**The statement.** A flat etch front moves down through a top layer that is removed at the rate $R_1$ and then into a substrate that is removed at the rate $R_2$. A computation advances the front in time steps $\Delta t$. At the start of one step the remaining top thickness is $d$, with $0<d\le R_1\Delta t$. If the step uses $R_1$ throughout, the computed front ends too deep by

$$E(d)=(R_1-R_2)\left(\Delta t-\frac{d}{R_1}\right),$$

and the mean for $d$ distributed uniformly between $0$ and $R_1\Delta t$ is

$$\langle E\rangle=\frac{(R_1-R_2)\,\Delta t}{2}.$$

The comments below supply the premises and the steps between them.

**On "a flat front": the premises.** Depth $z$ is counted downward from the initial surface. The top layer fills $0\le z<H$, and the substrate fills $z\ge H$ without a lower end. The removal rates are constants with $R_1>0$ and $R_2\ge 0$. They depend on the material at the front and on nothing else, so there is no delay at the boundary and no mixed layer. The local rate is therefore

$$R(z)=\begin{cases}R_1, & z<H,\\ R_2, & z\ge H.\end{cases}$$

Two fronts have to be kept apart. The *model front* $x(t)$ obeys $\mathrm dx/\mathrm dt=R(x)$ with $x(0)=0$, in continuous time. The *computed front* $s_n$ is the result of the stepping rule at the time $t_n=n\Delta t$, with $s_0=0$.

**On "too deep": what is being compared.** The error is the computed depth minus the model depth at the same time,

$$E=s_{n+1}-x(t_{n+1}).$$

It differs from the overetch of a process, which is the etching that continues after the layer has cleared. The model front also enters the substrate when $R_2>0$, and that part of the motion is no error. A positive $E$ means that the computation has removed too much material.

**On "uses $R_1$ throughout": how a level set comes to do this.** Describe the front as the zero of a function $\phi(z,t)$ that is negative in the etched space and positive in the solid. A front that moves into the solid with speed $F\ge 0$ obeys

$$\frac{\partial\phi}{\partial t}+F\left|\frac{\partial\phi}{\partial z}\right|=0 .$$

Let $\phi$ be the signed distance at the start of the step, $\phi^n(z)=z-s_n$. Its slope is 1. Let the speed be read at the front and extended to all $z$, so that $F=R(s_n)$ everywhere. One explicit Euler step then gives

$$\phi^{n+1}(z)=z-s_n-R(s_n)\,\Delta t .$$

The zero of this function lies at

$$s_{n+1}=s_n+R(s_n)\,\Delta t .$$

The slope is still 1, so the same argument applies to the next step. The material is looked up once per step, at its start. A front that starts in the top layer keeps the rate $R_1$ until the step ends, even if it passes $z=H$ on the way.

**On "remaining thickness $d$": why both fronts share it.** The error formula compares two motions from one starting point, and this common start needs a reason. As long as a step begins and ends in the top layer, both fronts advance by $R_1\Delta t$. They start together at $z=0$, so they coincide at every step time up to the start of the crossing step. There

$$s_n=x(t_n)=H-d .$$

The condition $d\le R_1\Delta t$ says that the computed front reaches or passes the boundary within this step.

**On the model front: divide the time.** The model front needs the time $d/R_1$ to remove what is left of the top layer. This time does not exceed $\Delta t$, because $d\le R_1\Delta t$. The time left for the substrate is $\Delta t-d/R_1$, and it is spent at the rate $R_2$. Hence

$$x(t_{n+1})-x(t_n)=d+R_2\left(\Delta t-\frac{d}{R_1}\right).$$

The two rates are thus weighted by the times spent in the two materials. Written as a mean rate over the step, the advance is $\bar R\,\Delta t$ with

$$\bar R=\frac{d}{R_1\Delta t}\,R_1+\left(1-\frac{d}{R_1\Delta t}\right)R_2 .$$

The weight $d/(R_1\Delta t)$ is the fraction of the step during which the top layer is still present.

**On the subtraction.** The computed front advances by $R_1\Delta t$. Since the starting points agree, the error is the difference of the advances:

$$\begin{aligned}
E&=R_1\Delta t-d-R_2\left(\Delta t-\frac{d}{R_1}\right)\\
&=R_1\left(\Delta t-\frac{d}{R_1}\right)-R_2\left(\Delta t-\frac{d}{R_1}\right)\\
&=(R_1-R_2)\left(\Delta t-\frac{d}{R_1}\right).
\end{aligned}$$

The second line uses $d=R_1\,(d/R_1)$. The result can be read directly: the wrong rate is in force for the time $\Delta t-d/R_1$, and while it is in force the two fronts separate at the speed $R_1-R_2$.

**On the sign.** Nothing in the subtraction required $R_1>R_2$. If the substrate is removed faster than the top layer, $E$ is negative for $d<R_1\Delta t$, and the computed front lags; at $d=R_1\Delta t$ the error is zero. For $R_1=R_2$ the error vanishes, as it must when the boundary separates two materials with equal rates.

**On the end points of $d$.** At $d=R_1\Delta t$ the computed front lands on the boundary at the end of the step, and $E=0$. As $d$ tends to zero from above, $E$ tends to $(R_1-R_2)\Delta t$. At $d=0$ itself the front already sits at $z=H$, where the convention for $R(z)$ assigns the rate $R_2$, and the step has no error. The error therefore jumps at $d=0$. This is why the formula is stated for $0<d\le R_1\Delta t$. The mean is unaffected, since a single point carries no weight in a uniform distribution.

**On selectivity.** Let $R_1>R_2>0$. At the end of the crossing step the computed substrate loss is $R_1\Delta t-d$, while the model loss is

$$R_2\left(\Delta t-\frac{d}{R_1}\right)=\frac{R_2}{R_1}\,(R_1\Delta t-d).$$

For $d<R_1\Delta t$ the computed loss is thus larger than the model loss by the factor $R_1/R_2$, the selectivity of the etch. A more selective etch makes the relative error of the substrate loss at this moment larger.

**On what happens afterwards.** At the end of the crossing step both fronts are at or below the boundary. From then on the model front moves at $R_2$. The computed front also reads $R_2$ at the start of each later step. Their separation stays constant, so for every later step time $t_m$

$$s_m-x(t_m)=E .$$

The later steps neither repair the offset nor add to it. One crossing produces one error, whatever the number of steps that follow.

**On where $d$ comes from.** For a given layer, $d$ is fixed by $H$ and $\Delta t$. Let $N=\lceil H/(R_1\Delta t)\rceil$ be the smallest whole number of steps that brings the computed front to the boundary or beyond. The crossing step is the $N$-th, so that

$$d=H-(N-1)R_1\Delta t .$$

Insertion into the error gives

$$E=(R_1-R_2)\left(N\Delta t-\frac{H}{R_1}\right).$$

Here $H/R_1$ is the time at which the layer clears, and $N\Delta t$ is the first step time at which the computation notices it. The error is the difference of the rates times the delay of this notice.

**On "the mean": which ensemble.** A single layer with a single time step has one value of $d$ and one error. A mean requires a set of cases. Let the layer thickness $H$ be distributed uniformly over an interval of length $R_1\Delta t$, at fixed $\Delta t$. While $H$ runs through this interval, $d$ rises at the same pace as $H$ and drops back by $R_1\Delta t$ when one more step is needed. It covers the values from $0$ to $R_1\Delta t$ once, so it is uniformly distributed, with density $1/(R_1\Delta t)$.

With $a=d/(R_1\Delta t)$, which is uniform between 0 and 1, the error is $E=(R_1-R_2)\Delta t\,(1-a)$. Its mean is

$$\langle E\rangle=(R_1-R_2)\Delta t\int_0^1(1-a)\,\mathrm da=\frac{(R_1-R_2)\Delta t}{2}.$$

The mean square follows from $\int_0^1(1-a)^2\,\mathrm da=1/3$. The variance is therefore

$$\langle E^2\rangle-\langle E\rangle^2=(R_1-R_2)^2\Delta t^2\left(\frac13-\frac14\right)=\frac{(R_1-R_2)^2\Delta t^2}{12}.$$

For $R_1\neq R_2$ the mean is not zero, so averaging over many layers leaves a systematic offset.

**On halving the time step.** The mean error is proportional to $\Delta t$, but the error of one layer need not fall when $\Delta t$ is halved. The halved step adds one new look-up of the material in the middle of the old crossing step. Two cases arise.

- If $d>R_1\Delta t/2$, the front is still in the top layer at that moment. The boundary is noticed at the same time as before, and $E$ is unchanged.
- If $d\le R_1\Delta t/2$, the boundary is noticed earlier by $\Delta t/2$, and $E$ changes by $-(R_1-R_2)\Delta t/2$.

Equal results from two runs with $\Delta t$ and $\Delta t/2$ therefore do not prove that the crossing error is gone.

**On the speed "read at the front".** The extension of the speed is a premise with consequences. Suppose instead that each point $z$ uses its own material's rate, $F=R(z)$, and let $R_2<R_1$. Starting from the same signed distance and treating $z$ as continuous, one Euler step gives

$$\phi^{n+1}(z)=\begin{cases}z-s_n-R_1\Delta t, & z<H,\\ z-s_n-R_2\Delta t, & z\ge H.\end{cases}$$

For $d<R_1\Delta t$ the first branch is negative throughout the top layer, because there $z-s_n<d$. The second branch starts at $z=H$ with the value $d-R_2\Delta t$. If this value is positive or zero, the sign changes at the boundary, and the front is placed at $H$. If it is negative, the zero lies at $s_n+R_2\Delta t$. Subtraction of the model advance gives the error at the end of this step:

$$E_{\text{loc}}=\begin{cases}-d\left(1-\dfrac{R_2}{R_1}\right), & d<R_2\Delta t,\\ -R_2\left(\Delta t-\dfrac{d}{R_1}\right), & d\ge R_2\Delta t.\end{cases}$$

For $R_2>0$ and $d<R_1\Delta t$ the computed front now lags. Integration over the uniform distribution of $d$ yields

$$\begin{aligned}
\langle E_{\text{loc}}\rangle&=-\frac{1}{R_1\Delta t}\left[\frac{R_2^2\Delta t^2}{2}\left(1-\frac{R_2}{R_1}\right)+\frac{R_1R_2\Delta t^2}{2}\left(1-\frac{R_2}{R_1}\right)^2\right]\\
&=-\frac{R_2}{R_1}\,\frac{(R_1-R_2)\Delta t}{2}.
\end{aligned}$$

The overshoot formula thus belongs to the extended front speed. For $R_2>0$, local rates reverse the sign of the mean error and multiply its size by $R_2/R_1$.

**On the remedy.** The derivation contains its own correction. When $d<R_1\Delta t$, advance the front by $d$ in the partial time $d/R_1$, and use $R_2$ for the remaining time $\Delta t-d/R_1$. The computed advance then equals the model advance term by term, and $E=0$ for every $d$ in the stated range.

**On the size: an oxide on silicon in HF.** Take a model stack of SiO₂ on Si with an oxide thickness of 101.2 nm. The assumed removal rates in HF are $R_1=$ 0.4 nm/s for the oxide and $R_2=$ 0.001 nm/s for the silicon. Depths are lateral averages in a continuum model, so a loss below one atomic layer is a permitted value. The time step is 5 s, and the run has 60 steps.

One step in the oxide removes 2 nm. After 50 steps the remaining oxide is $d=$ 1.20 nm, which clears in 3 s. The wrong rate then acts for the remaining 2 s of the step, and

$$E=(R_1-R_2)\left(\Delta t-\frac{d}{R_1}\right)=0.798\ \text{nm}.$$

The mean over a uniform spread of $d$ is 0.998 nm. The error of this stack lies below the mean because $d$ exceeds half of the thickness removed in one oxide step.

The crossing step, which uses $R_1$ throughout, is shown as front depth against time for $H=$ 101.2 nm, $\Delta t=$ 5 s, $R_1=$ 0.4 nm/s and $R_2=$ 0.001 nm/s, with the computed front joined by straight lines between the step times. The two fronts coincide until the oxide clears at 253 s, where the model front bends to the rate $R_2$. The computed front keeps the rate $R_1$ until the step ends at 255 s, and from then on the vertical gap between the curves stays at $E$.

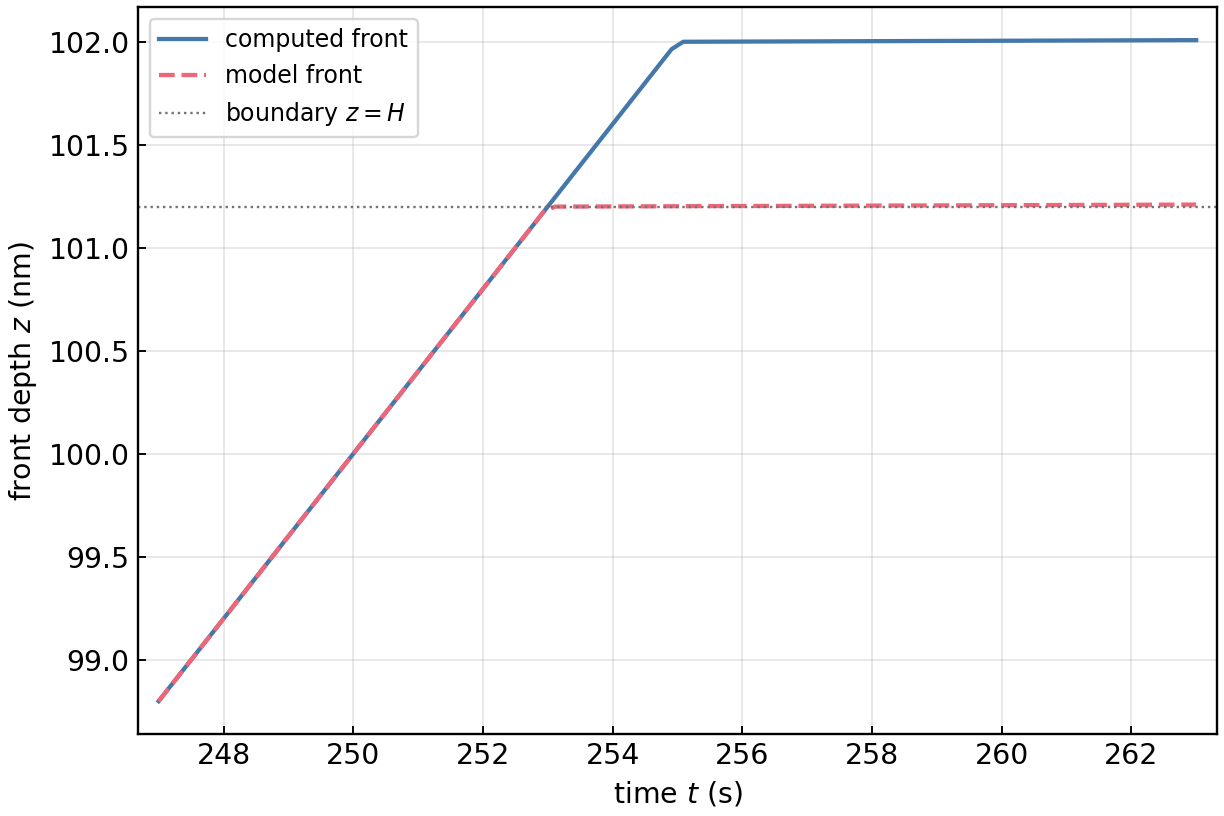

At the end of the run, after 300 s, the silicon losses are as follows.

| Front | Silicon loss (nm) |
|---|---|
| Model front | 0.0470 |
| Computed front | 0.845 |
| Difference | 0.798 |

The difference equals the error made in the crossing step, as the constant separation requires. Halving the time step leaves it at 0.798 nm, since $d>R_1\Delta t/2$. A quarter of the original step lowers it to 0.299 nm, and splitting the crossing step at the boundary removes it. These values are those of the model with its assumed rates.